# Gate roughness inferred from the mean and spread of leakage

## Model and data

A model planar double-gate transistor has width $W$ = 1000 nm. The coordinate $y$ runs along the width, and both gates share the local length $L(y)=L_0+\eta(y)$. Angle brackets denote averages over devices. Three premises define the model.

1. Slices of the channel conduct in parallel without exchanging current. Each leaks in proportion to $e^{-aL}$ for every value of its local length, with a constant $a>0$. If $I_0$ is the leakage of a smooth gate of length $L_0$, a rough device leaks
$$I=\frac{I_0}{W}\int_0^W e^{-a\eta(y)}\,dy .$$
2. Devices differ through $\eta$ alone. It is a stationary Gaussian process with zero mean and covariance $\langle\eta(y)\eta(y')\rangle=s^2r(y-y')$, where $r(0)=1$.
3. The correlation is assumed to be exponential, $r(y)=e^{-|y|/\xi}$.

The following values were made for this exercise and are rounded as data are. All refer to the same width, bias and temperature. The rough gates have mean length $L_0$ = 20 nm, midway between the two smooth lengths.

| Quantity | Value (nA) | Relative standard error (%) |
|---|---|---|
| $I_1$, smooth gate of length $L_1$ = 17 nm | 42.5 | 2 |
| $I_2$, smooth gate of length $L_2$ = 23 nm | 2.41 | 2 |
| $\mu=\langle I\rangle$, mean for rough gates | 16.3 | 1 |
| $\sigma$, standard deviation for rough gates | 4.1 | 3 |

The mean and the standard deviation come from separate batches, and the four errors are taken as independent. The lengths and the width are taken as free of error. The problem is to find $a$, $s$ and $\xi$ with their uncertainties.

## Step 1: the smooth gates

**Predict.** Is $I_0$ the arithmetic or the geometric mean of $I_1$ and $I_2$?

By premise 1 the logarithm of a smooth gate's current is linear in its length, so the midpoint gives the geometric mean. With $\Lambda=\ln(I_1/I_2)$,

$$a=\frac{\Lambda}{L_2-L_1},\qquad I_0=\sqrt{I_1I_2}. \tag{1}$$

The data give $a$ = 0.478 nm⁻¹ and $I_0$ = 10.1 nA.

## Step 2: the mean

**Predict.** Short and long slices are equally likely. Do their effects on the mean cancel, and does $\xi$ matter?

For a Gaussian variable $X$ with zero mean, completing the square in the average gives

$$\langle e^X\rangle=e^{\langle X^2\rangle/2}. \tag{2}$$

Put $X=-a\eta(y)$ and define $q=a^2s^2$. Every slice has the same average, so

$$\mu=I_0\,e^{q/2}. \tag{3}$$

The mean rises, because shortening a slice adds more current than an equal lengthening removes. The correlation does not appear, so the mean determines $s$ without knowledge of $\xi$:

$$q=2\ln\frac{\mu}{I_0},\qquad s=\frac{\sqrt q}{a}. \tag{4}$$

Here $\mu/I_0$ = 1.61, which gives $q$ = 0.953 and $s$ = 2.04 nm.

## Step 3: the variance

**Predict.** The square of the current involves pairs of slices. Which Gaussian variable should now enter equation (2)?

Take $X=-a[\eta(y)+\eta(y')]$, whose variance is $2q[1+r(y-y')]$. Then

$$\langle I^2\rangle=\frac{I_0^2e^{q}}{W^2}\int_0^W\!\!\int_0^W e^{q\,r(y-y')}\,dy\,dy' .$$

Divide by $\mu^2=I_0^2e^q$ and subtract 1. In the square of integration, pairs whose separation lies between $y$ and $y+dy$ occupy the area $2(W-y)\,dy$. The relative variance is therefore

$$v=\frac{\sigma^2}{\mu^2}=\frac{2}{W^2}\int_0^W (W-y)\left[e^{a^2s^2r(y)}-1\right]dy. \tag{5}$$

Equations (3) and (5) rest on premises 1 and 2 and hold for any correlation function. Now use premise 3, with $t=y/W$ and $u=\xi/W$:

$$v=2\int_0^1(1-t)\left[\exp\!\left(q\,e^{-t/u}\right)-1\right]dt. \tag{6}$$

## Step 4: the correlation length

**Predict.** Can two correlation lengths give the same variance? Can a measured variance be too large for the model?

For $q>0$ and $0<t<1$, the integrand of equation (6) increases strictly with $u$. As $u\to0$ the variance tends to zero. As $u\to\infty$ the gate length becomes uniform within each device, and $v\to e^q-1$. Hence a solution exists, and is unique, when $\mu>I_0$ and

$$0<v<\left(\frac{\mu}{I_0}\right)^2-1 .$$

The data give $v$ = 0.0633, below the ceiling of 1.59.

To solve for $u$, expand the outer exponential in equation (6) and integrate term by term:

$$v=2\sum_{n=1}^\infty\frac{q^n}{n!}\left[\frac un-\frac{u^2}{n^2}\left(1-e^{-n/u}\right)\right]. \tag{7}$$

The second term in the bracket lowers the sum. Dropping it gives a lower bound on the correlation length:

$$\xi>\frac{Wv}{2\Phi},\qquad \Phi=\sum_{n=1}^\infty\frac{q^n}{n\,n!}.$$

With $\Phi$ = 1.24, the bound is 25.5 nm. Solving equation (7) numerically gives $\xi$ = 26.1 nm.

The relative variance $v$ from equation (7) is plotted against $\xi$ at fixed $q$ = 0.953 and $W$ = 1000 nm. It rises steadily toward the ceiling $e^q-1$ and so crosses the measured value only once, at $\xi$ = 26.1 nm. The line $2\Phi\xi/W$, which omits the second term in the bracket, lies above the full curve but follows it closely for $\xi\ll W$, which is why the lower bound is so near the solution.

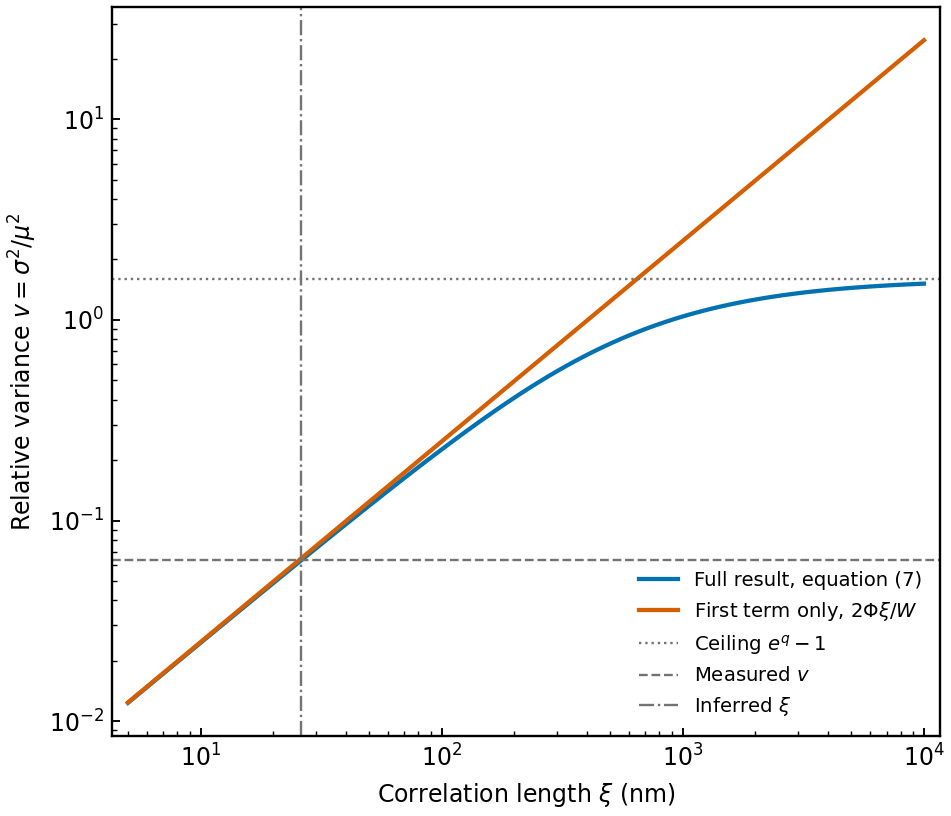

## Step 5: how the errors carry through

**Predict.** If each of the four data were wrong by the same small percentage, which would move $\xi$ most?

Let $\epsilon_1,\epsilon_2,\epsilon_\mu,\epsilon_\sigma$ be the errors in the logarithms of the data, and work to first order in them. Equations (1) and (4) and the definition of $v$ give

$$\delta\ln a=\frac{\epsilon_1-\epsilon_2}{\Lambda},\qquad \delta q=2\epsilon_\mu-\epsilon_1-\epsilon_2,\qquad \delta\ln v=2\epsilon_\sigma-2\epsilon_\mu .$$

Since $\ln s=\tfrac12\ln q-\ln a$,

$$\delta\ln s=\frac{2\epsilon_\mu-\epsilon_1-\epsilon_2}{2q}-\frac{\epsilon_1-\epsilon_2}{\Lambda}. \tag{8}$$

For $\xi$, write $\delta\ln v=A\,\delta q/q+B\,\delta\ln\xi$. Differentiating equation (6) under the integral, with $r=e^{-t/u}$, gives

$$A=\frac{2q}{v}\int_0^1(1-t)\,r\,e^{qr}\,dt,\qquad B=\frac{2q}{v}\int_0^1(1-t)\,\frac tu\,r\,e^{qr}\,dt .$$

Both are positive; at the solution $A$ = 1.29 and $B$ = 0.977. Solving for the error in the correlation length,

$$\delta\ln\xi=\frac1B\left[2\epsilon_\sigma-2\left(1+\frac Aq\right)\epsilon_\mu+\frac Aq(\epsilon_1+\epsilon_2)\right]. \tag{9}$$

The coefficients in equations (8) and (9) are:

| Error | Coefficient $c_k$ in $\delta\ln s$ | Coefficient $d_k$ in $\delta\ln\xi$ |
|---|---|---|
| $\epsilon_1$ | -0.87 | 1.39 |
| $\epsilon_2$ | -0.18 | 1.39 |
| $\epsilon_\mu$ | 1.05 | -4.82 |
| $\epsilon_\sigma$ | 0 | 2.05 |

The mean has the greatest leverage on $\xi$ because it acts twice. An overestimate of $\mu$ lowers $v$ and raises $q$, and each change calls for a shorter correlation length.

Let $e_k$ be the relative standard errors of the data. For independent errors, the variance of $\ln s$ is $\sum_k c_k^2e_k^2$, that of $\ln\xi$ is $\sum_k d_k^2e_k^2$, and that of $\ln a$ is $(e_1^2+e_2^2)/\Lambda^2$. The inferred parameters of the model are:

| Parameter | Value ± standard error | Relative error (%) |
|---|---|---|
| $a$ (nm⁻¹) | 0.478 ± 0.005 | 1.0 |
| $s$ (nm) | 2.04 ± 0.04 | 2.1 |
| $\xi$ (nm) | 26.1 ± 2.3 | 8.7 |

The covariance of $\ln s$ and $\ln\xi$ is $\sum_k c_kd_ke_k^2$, which corresponds to a correlation coefficient of −0.60. Its sign is negative because an error that raises $q$ raises $s$ and lowers $\xi$.

## Step 6: an error in the mean length

**Predict.** Suppose the rough gates have mean length $L_0+\Delta$ instead of $L_0$. Would the four data reveal it?

The offset multiplies every rough device's current by $e^{-a\Delta}$. This factor cancels in $v$ but enters the mean, so equation (4) becomes

$$q=2\ln\frac{\mu}{I_0}+2a\Delta .$$

For an assumed offset $\Delta$ = 0.2 nm, repeating the inversion gives $s$ = 2.24 nm and $\xi$ = 20.4 nm. Both shifts exceed the standard errors of Step 5, yet the new parameters reproduce all four data. These data therefore cannot separate an offset from roughness, and inferring $s$ and $\xi$ from them requires the mean gate length as an independent input.